Dear colleague,

Your silicon nitride core absorbs at 1520 nm through residual N–H bonds, and you want the material absorption from the measured loss of a TE mode. If layer $i$ of the slab guide absorbs weakly with bulk coefficient $\alpha_i$, the mode has the loss

$$\alpha=\sum_i \Gamma_i\,\alpha_i,\qquad \Gamma_i=\frac{n_i}{n_{\rm eff}}\,f_i,\qquad f_i=\frac{\int_i |E_0|^2dx}{\int |E_0|^2dx}. \tag{1}$$

Here $E_0(x)$ is the field of the lossless mode, and the integral without a label runs over all $x$. The confinement factor $\Gamma_i$ can exceed one, although the fraction $f_i$ cannot. I derive (1) twice, and then apply it to a model of your core.

## Conventions

The layers are homogeneous, isotropic and nonmagnetic, with interfaces normal to $x$. The two outermost layers extend to infinity. The mode travels along $z$, with time factor $e^{-i\omega t}$ and $k_0=\omega/c$:

$$E_y=E(x)\,e^{i\beta z},\qquad \alpha=2\,{\rm Im}\,\beta .$$

Thus $\alpha$ is the attenuation coefficient of power, as are the $\alpha_i$ for plane waves in the bulk. Layer $i$ has the complex index $n_i+i\alpha_i/(2k_0)$, so its relative permittivity is

$$\varepsilon_i=n_i^2-\frac{\alpha_i^2}{4k_0^2}+i\,\frac{n_i\alpha_i}{k_0}. \tag{2}$$

Maxwell's equations give

$$E''+k_0^2\,\varepsilon(x)\,E=\beta^2E, \tag{3}$$

with $E$ and $E'$ continuous at each interface, because $E_y$ and $H_z\propto E'$ are tangential.

The lossless guide has a mode $E_0$ with $\beta_0=k_0n_{\rm eff}$, where $n_{\rm eff}$ is larger than the index of both outermost layers. The field therefore decays on both sides, and $\beta_0^2$ is an isolated eigenvalue of the self-adjoint operator $d^2/dx^2+k_0^2n^2(x)$. It is also simple: two decaying solutions with the same $\beta_0$ have a constant Wronskian that vanishes at infinity, so they are proportional. Hence $E_0$ can be chosen real.

"Weak" means that all $\alpha_i$ are scaled by a common factor $s\to0$, and (1) is the term linear in $s$. The loss adds a bounded term to the operator, so by the Kato–Rellich theorem $\beta\to\beta_0$, and with suitable normalisation $\int|E-E_0|^2dx\to0$.

## First derivation: shift of the eigenvalue

Write (3) for the lossy mode and for the lossless one:

$$E''+k_0^2\varepsilon E=\beta^2E,\qquad E_0''+k_0^2n^2E_0=\beta_0^2E_0 .$$

Multiply the first by $E_0$, the second by $E$, subtract, and integrate over $x$. The derivative terms combine into

$$\int(E_0E''-EE_0'')\,dx=\Big[E_0E'-EE_0'\Big]_{-\infty}^{\infty}=0,$$

since the bracket is continuous at the interfaces and vanishes at infinity. What remains is

$$(\beta^2-\beta_0^2)\int E_0E\,dx=k_0^2\int(\varepsilon-n^2)\,E_0E\,dx. \tag{4}$$

By (2), $\varepsilon-n^2$ equals $in_i\alpha_i/k_0$ in layer $i$, up to a term of order $s^2$. To first order in $s$ we may therefore put $E=E_0$ in both integrals and divide:

$$\beta^2-\beta_0^2=ik_0\sum_i n_i\alpha_if_i .$$

To the same order the left side is $2\beta_0(\beta-\beta_0)$. With $\beta_0=k_0n_{\rm eff}$,

$$\beta-\beta_0=\frac{i}{2n_{\rm eff}}\sum_i n_if_i\alpha_i .$$

Twice the imaginary part is (1).

## Second derivation: power balance

Now follow the energy. Faraday's law, $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$, gives $H_x=-\beta E_y/(\omega\mu_0)$. The time-averaged flux along $z$ is

$$S_z=-\tfrac12{\rm Re}(E_yH_x^*)=\frac{{\rm Re}\,\beta}{2\omega\mu_0}\,|E|^2e^{-\alpha z}.$$

Its prefactor is the same in every layer. Per unit width in $y$, the guided power is

$$P(z)=\frac{{\rm Re}\,\beta}{2\omega\mu_0}\,e^{-\alpha z}\int|E|^2dx .$$

The material absorbs the power density $\tfrac12\omega\varepsilon_0\,{\rm Im}\,\varepsilon\,|E|^2e^{-\alpha z}$. No power escapes at $x=\pm\infty$, where the field vanishes, so Poynting's theorem for a slice $dz$ reads

$$-\frac{dP}{dz}=\alpha P=\tfrac12\omega\varepsilon_0\,e^{-\alpha z}\int{\rm Im}\,\varepsilon\,|E|^2dx .$$

Insert $P$, use $\omega^2\mu_0\varepsilon_0=k_0^2$, and take ${\rm Im}\,\varepsilon_i=n_i\alpha_i/k_0$ from (2):

$$\alpha=\sum_i\frac{k_0n_i}{{\rm Re}\,\beta}\,F_i\,\alpha_i,\qquad F_i=\frac{\int_i|E|^2dx}{\int|E|^2dx}. \tag{5}$$

This holds at finite loss, with $F_i$ and $\beta$ taken from the lossy mode itself. As $s\to0$, $F_i\to f_i$ and ${\rm Re}\,\beta\to k_0n_{\rm eff}$, and (5) becomes (1).

## What each route assumes

Both routes assume the layered, isotropic, nonmagnetic guide, TE polarisation, and a lossless mode bound on both sides. Both replace the lossy field by the lossless one in the limit of weak absorption.

- **Eigenvalue route.** It uses the wave equation, the continuity of $E$ and $E'$, and decay at infinity. It needs no expression for energy flux or heating. Equation (4) compares two modes and contains the product $E_0E$ without complex conjugation. It gives the complex shift of $\beta$, so a small change of the real index can be treated in the same way.
- **Power route.** It uses Poynting's theorem and the absorbed power density, and it needs no comparison mode until the final limit. It gives the attenuation, but not the shift of the real part of $\beta$. Weak absorption enters after (5).

## Why the factor can pass one

Take a symmetric slab: a core of index $n_1$ and thickness $d$ between claddings of index $n_c<n_1$. The fundamental TE mode is $\cos(2ux/d)$ in the core and decays outside as $e^{-2w(|x|-d/2)/d}$. Continuity of $E$ and $E'$, together with (3), gives

$$u\tan u=w,\qquad u^2+w^2=v^2,\qquad v=\frac{k_0d}{2}\sqrt{n_1^2-n_c^2},\qquad 0<u<\frac{\pi}{2}.$$

Hence $\cos u=u/v$ and $\sin u=w/v$. In units of $d/2$, the integral of $E_0^2$ is $1+\sin(2u)/(2u)=1+w/v^2$ in the core and $\cos^2u/w=u^2/(v^2w)$ outside. Their sum is $(1+w)/w$, so

$$1-f_1=\frac{q}{1+w},\qquad q=\frac{u^2}{v^2}.$$

With $\Delta=1-n_c^2/n_1^2$, the effective index obeys $n_{\rm eff}^2=n_1^2(1-\Delta q)$. Therefore

$$\Gamma_1=\frac{1-q/(1+w)}{\sqrt{1-\Delta q}}. \tag{6}$$

Squaring, and dividing by $q>0$, shows that $\Gamma_1>1$ holds precisely when

$$\Delta>\frac{2}{1+w}-\frac{q}{(1+w)^2}. \tag{7}$$

The condition $w\ge 2/\Delta-1$ is sufficient. As $d$ grows, $v$ grows without bound while $u$ stays below $\pi/2$, so $w$ grows without bound too. Every such slab thus passes $\Gamma_1=1$ if it is made thick enough.

The geometry explains the sign of the effect. The cosine in the core is a pair of plane waves with wave vectors $(\pm2u/d,\beta_0)$ of length $k_0n_1$. Each runs at an angle $\theta$ to the $z$ axis with $\cos\theta=n_{\rm eff}/n_1$. Per unit length of guide, its path in the nitride is $1/\cos\theta=n_1/n_{\rm eff}$. The factor $\Gamma_1$ is this lengthening times the fraction $f_1$, and it exceeds one when the lengthening outweighs the field lost to the cladding.

## Numbers for a model of your core

I assume a core index of 2.0, a thickness of 800 nm and a core absorption of 0.5 cm⁻¹ at 1520 nm. The claddings do not absorb. I compare a free-standing slab in vacuum with the same slab between oxide layers of assumed index 1.45. These results belong to the model, not to your film.

| Cladding | $n_{\rm eff}$ | $f_1$ | $\Gamma_1$ | $\alpha$ (cm⁻¹) |
|---|---|---|---|---|
| vacuum | 1.87 | 0.955 | 1.02 | 0.510 |
| oxide | 1.89 | 0.926 | 0.979 | 0.489 |

In vacuum the mode loses more per unit length than a plane wave in bulk nitride, by 1.9 %. In oxide it loses less. Equality in (7) is reached at a thickness of 503 nm in vacuum and 1190 nm in oxide.

The passage through $\Gamma_1=1$ with growing thickness, located by (7), is plotted here for both claddings, with the core index fixed at 2.0, the oxide index at 1.45 and the wavelength at 1520 nm. The vacuum curve crosses one in a thinner slab than the oxide curve, so at the model thickness of 800 nm the two lie on opposite sides of the line.

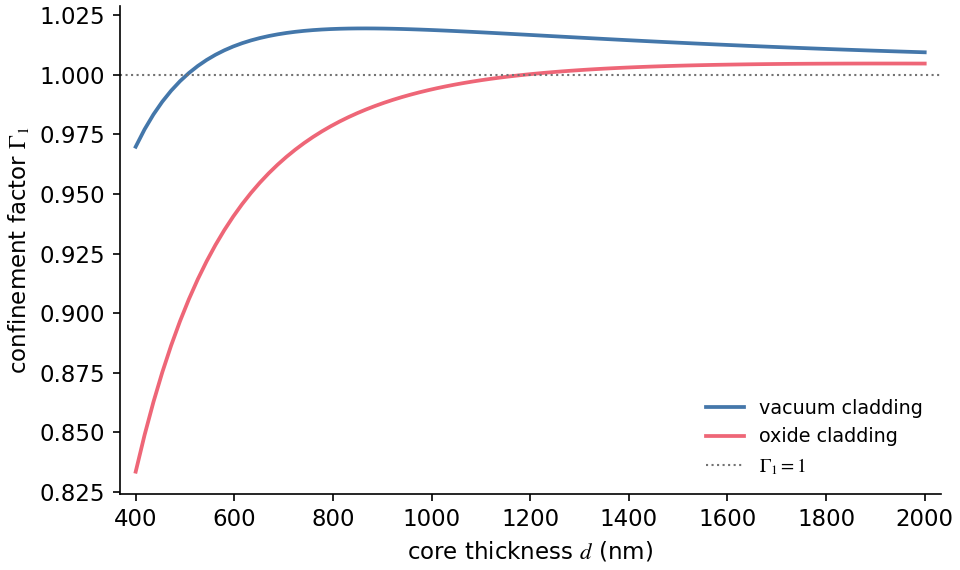

The vacuum case can be checked without (1). Put the complex core permittivity into $u\tan u=w$ and $u^2+w^2=v^2$, solve for complex $u$, and take $\alpha=2\,{\rm Im}\,\beta$. The result is 0.509642 cm⁻¹, against 0.509642 cm⁻¹ from (1).

For your data, suppose that the core is the sole source of loss. Then

$$\alpha_1=\frac{n_{\rm eff}}{n_1f_1}\,\alpha .$$

Since $S_z$ has the same prefactor in every layer, $f_1$ is also the fraction of guided power in the core. Dividing the measured loss by this power fraction alone would overstate the nitride absorption by the factor $n_1/n_{\rm eff}$, which is 1.07 for the model slab in vacuum.

Yours,
a theorist